Dear colleague,

A disk that vibrates close to a silicon wafer in a liquid can carry a steady load, although its motion is periodic and its mean velocity is zero. The lift comes from an asymmetry: the film pushes while the gap closes, but a cavitated film does not pull equally hard while the gap opens. I have put your ultrasonic head into the form of a worked problem, so that each premise is visible.

\textbf{Problem.} A rigid flat disk of radius $R=0.5\ \mathrm{mm}$ faces a rigid flat silicon wafer, parallel to it, across a liquid film. The gap is
\begin{equation}
h(t)=h_0\,(1+\epsilon\cos\omega t),\qquad \omega=2\pi f,\qquad 0<\epsilon<1,
\end{equation}
with mean gap $h_0=10\ \mu\mathrm{m}$, frequency $f=20\ \mathrm{kHz}$ and relative amplitude $\epsilon=0.1$. The slurry is modelled as an incompressible Newtonian liquid with an assumed viscosity $\eta=0.05\ \mathrm{Pa\,s}$. The ambient pressure is $p_a=100\ \mathrm{kPa}$. Find

(a) the film pressure and the force on the disk, before any cavitation rule is applied;

(b) the mean of that force over a period;

(c) the mean lift when negative pressures are set to zero;

(d) the largest pressure and the largest force in the cycle;

(e) a bound on the change in mean lift if the pressure is cut off at absolute zero instead of at ambient pressure;

(f) the stiffness of the film, and the new mean gap when the static load is doubled at fixed vibration amplitude.

\textbf{Conventions and premises.} The pressure $p$ is measured from ambient, so $p=0$ at the rim $r=R$ and on the back of the disk. A positive force $F$ pushes the disk away from the wafer. The film is thin, $h\ll R$, so $p$ does not vary across it. Liquid inertia is left out, and the liquid sticks to both faces. For the cavitated film I add two premises: every negative $p$ is replaced by zero, and the gap is full of liquid again whenever a closing stroke begins.

\textbf{(a) Pressure and force.} Let $z$ run from the wafer, $z=0$, to the disk, $z=h$. The radial force balance $\eta\,\partial^2u/\partial z^2=\partial p/\partial r$, with $u=0$ at both faces, gives
\begin{equation}
u=\frac{1}{2\eta}\frac{\partial p}{\partial r}\,z(z-h),\qquad
q=\int_0^h u\,dz=-\frac{h^3}{12\eta}\frac{\partial p}{\partial r},
\end{equation}
where $q$ is the outward volume flow per unit length of circumference. The liquid inside radius $r$ has volume $\pi r^2h$. What this volume loses must leave through the circle, so $2\pi r q=-\pi r^2\dot h$, or $q=-r\dot h/2$. Equating the two expressions for $q$ yields
\begin{equation}
\frac{\partial p}{\partial r}=\frac{6\eta r\dot h}{h^3},\qquad
p(r,t)=-\frac{3\eta\dot h}{h^3}\,(R^2-r^2),
\end{equation}
where the rim condition has fixed the constant of integration. Integration over the disk gives
\begin{equation}
F(t)=\int_0^R p\,2\pi r\,dr=-\frac{3\pi\eta R^4}{2}\,\frac{\dot h}{h^3}.
\end{equation}
A closing gap, $\dot h<0$, pushes the disk away. An opening gap pulls it in.

\textbf{(b) Mean without cavitation.} The force is a total time derivative,
\begin{equation}
F=\frac{3\pi\eta R^4}{4}\,\frac{d}{dt}\!\left(\frac{1}{h^2}\right).
\end{equation}
Since $h$ returns to its starting value after one period, the integral of $F$ over the period vanishes. The mean lift is zero for every periodic gap that stays open, however large its amplitude. The push is stronger at small gaps, but so is the pull, and the two impulses cancel. Under the premises above, a mean lift therefore needs the cavitation rule.

\textbf{(c) Mean lift with cavitation.} At any instant $p$ has the same sign at all $r<R$, namely the sign of $-\dot h$. Setting negative pressures to zero thus leaves the closing stroke untouched and removes the whole force of the opening stroke. On the closing stroke $h$ falls from $h_0(1+\epsilon)$ to $h_0(1-\epsilon)$, and the total derivative gives the impulse at once:
\begin{equation}
J=\frac{3\pi\eta R^4}{4h_0^2}\left[\frac{1}{(1-\epsilon)^2}-\frac{1}{(1+\epsilon)^2}\right]
=\frac{3\pi\eta R^4\,\epsilon}{h_0^2(1-\epsilon^2)^2}.
\end{equation}
The bracket equals $4\epsilon/(1-\epsilon^2)^2$, which cancels the 4 in the denominator. There are $f$ such impulses per unit time, so the mean lift is
\begin{equation}
W=fJ=\frac{3\pi\eta R^4 f\,\epsilon}{h_0^2\,(1-\epsilon^2)^2}.
\end{equation}
The units are $\mathrm{Pa\,s}\cdot\mathrm{m^4}\cdot\mathrm{s^{-1}}/\mathrm{m^2}=\mathrm{Pa\,m^2}=\mathrm{N}$. With your data,
\begin{equation}
W=\frac{3\pi\,(0.05\ \mathrm{Pa\,s})\,(0.5\ \mathrm{mm})^4\,(20\ \mathrm{kHz})\,(0.1)}
{(10\ \mu\mathrm{m})^2\,(1-0.1^2)^2}
=0.601\ \mathrm{N}.
\end{equation}
Divided by the disk area, this is a mean pressure of $0.765\ \mathrm{MPa}$.

The impulse depends on the largest and the smallest gap alone. A waveform with one closing stroke per period and the same two end gaps gives the same $W$, whatever its shape between them.

For low amplitude the formula expands as
\begin{equation}
W=\frac{3\pi\eta R^4 f}{h_0^2}\left(\epsilon+2\epsilon^3+\dots\right).
\end{equation}
The lift starts at first order in $\epsilon$. You can check the leading coefficient from the linearised force, a sine of amplitude $3\pi\eta R^4\epsilon\omega/(2h_0^2)$: its positive half-waves, averaged over the full period, give $1/\pi$ of that amplitude, which is the first term. Here the first term amounts to $0.589\ \mathrm{N}$, which is $1.99$ percent below $W$.

\textbf{(d) Peak pressure and peak force.} Write $\theta=\omega t$. On the closing stroke, $0<\theta<\pi$, the pressure at the centre is
\begin{equation}
p(0,\theta)=\frac{3\eta R^2\omega}{h_0^2}\,
\frac{\epsilon\sin\theta}{(1+\epsilon\cos\theta)^3}.
\end{equation}
Its derivative vanishes when $\cos\theta\,(1+\epsilon\cos\theta)+3\epsilon\sin^2\theta=0$, that is, when $2\epsilon\cos^2\theta-\cos\theta-3\epsilon=0$. One root of this quadratic exceeds 1. The other is
\begin{equation}
\cos\theta_p=\frac{1-\sqrt{1+24\epsilon^2}}{4\epsilon}=-0.284.
\end{equation}
The pressure is zero at both ends of the stroke and positive between them, so this single stationary point is the maximum. The cosine is negative: the peak comes after the gap has passed its mean value, at $h=9.72\ \mu\mathrm{m}$. There the pressure at the centre is
\begin{equation}
p_{\max}=4.93\ \mathrm{MPa}.
\end{equation}
The parabolic profile has an area average of half its central value, so the largest force is
\begin{equation}
F_{\max}=\frac{\pi R^2}{2}\,p_{\max}=1.93\ \mathrm{N}.
\end{equation}

\textbf{(e) Where the pressure is cut off.} Setting negative $p$ to zero places the cut at ambient pressure. Suppose instead that the liquid follows the pressure of part (a) down to zero absolute pressure, $p=-p_a$, and is cut off there. The refilling premise stays as it was. The closing stroke does not change. On the opening stroke, which lasts half a period, the pressure lies between $-p_a$ and 0 everywhere, so the pull is at most $\pi R^2p_a$. The new mean lift $W'$ therefore obeys
\begin{equation}
W-\tfrac12\pi R^2p_a\;\le\;W'\;\le\;W.
\end{equation}
The greatest possible reduction is
\begin{equation}
\tfrac12\pi\,(0.5\ \mathrm{mm})^2\,(100\ \mathrm{kPa})=0.0393\ \mathrm{N},
\end{equation}
or $6.53$ percent of $W$. For this model head, the choice between the two cut-offs cannot change the lift by more than that.

\textbf{(f) Stiffness and a doubled load.} Let the drive hold the amplitude $a=\epsilon h_0=1\ \mu\mathrm{m}$ fixed, while the mean gap $H$ adjusts until the mean lift equals the static load. Then $\epsilon=a/H$, and the lift becomes
\begin{equation}
W(H)=3\pi\eta R^4 f\,\frac{aH}{(H^2-a^2)^2},\qquad H>a.
\end{equation}
The stiffness at $H=h_0$ follows by differentiation:
\begin{equation}
k=-\left.\frac{dW}{dH}\right|_{h_0}=\frac{W}{h_0}\,\frac{3+\epsilon^2}{1-\epsilon^2}
=183\ \mathrm{N/mm}.
\end{equation}
It is positive, so a head displaced towards the wafer meets a larger mean lift and is pushed back. The same sign holds at every $H>a$. The lift falls steadily from infinity at $H\to a$ to zero at $H\to\infty$, and each positive load has one equilibrium gap.

Start from the load $W$ at $h_0$ and double it. With $x=H/h_0$, the balance reads
\begin{equation}
\frac{x}{(x^2-\epsilon^2)^2}=\frac{2}{(1-\epsilon^2)^2},\qquad x>\epsilon.
\end{equation}
Its numerical root is $x=0.797$, so the new mean gap is
\begin{equation}
H=7.97\ \mu\mathrm{m},
\end{equation}
and the relative amplitude has risen to $a/H=0.126$. The head has come down by $2.03\ \mu\mathrm{m}$. The constant stiffness $k$ would have predicted $W/k=3.29\ \mu\mathrm{m}$, which is more, because the film stiffens as the gap shrinks.

The plot below shows the mean lift $W(H)$ of the cavitated film and the straight line of constant stiffness $k$, at fixed amplitude $a=1\ \mu\mathrm{m}$ and with $R$, $f$ and $\eta$ as in the problem. The two touch at $H=10\ \mu\mathrm{m}$, where the film carries the original load. Towards smaller gaps the curve climbs above the line and meets the doubled load first, at $7.97\ \mu\mathrm{m}$ instead of $6.71\ \mu\mathrm{m}$.

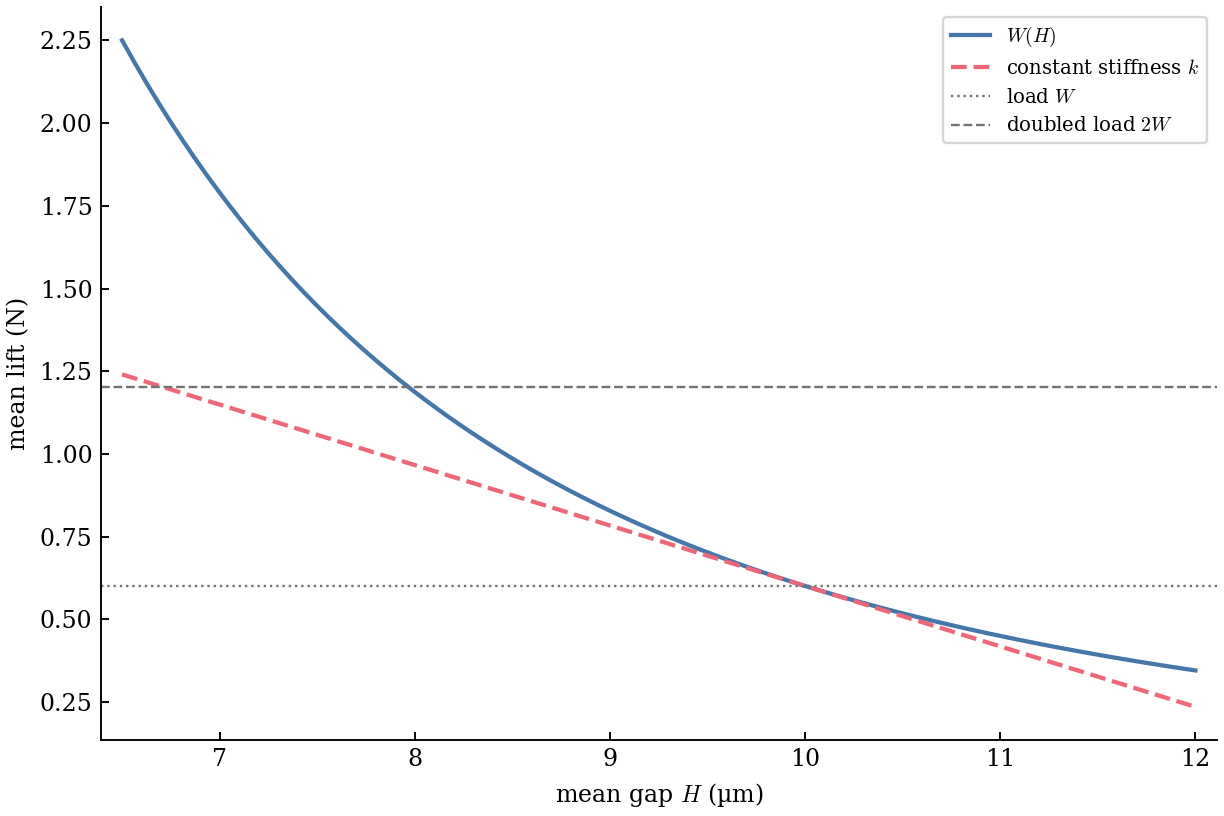

\textbf{Answer in brief.} Without cavitation the mean lift is zero. With negative pressures set to zero it is $W=3\pi\eta R^4f\epsilon/[h_0^2(1-\epsilon^2)^2]=0.601\ \mathrm{N}$ for the assumed viscosity, and the film carries twice this load at a mean gap of $7.97\ \mu\mathrm{m}$.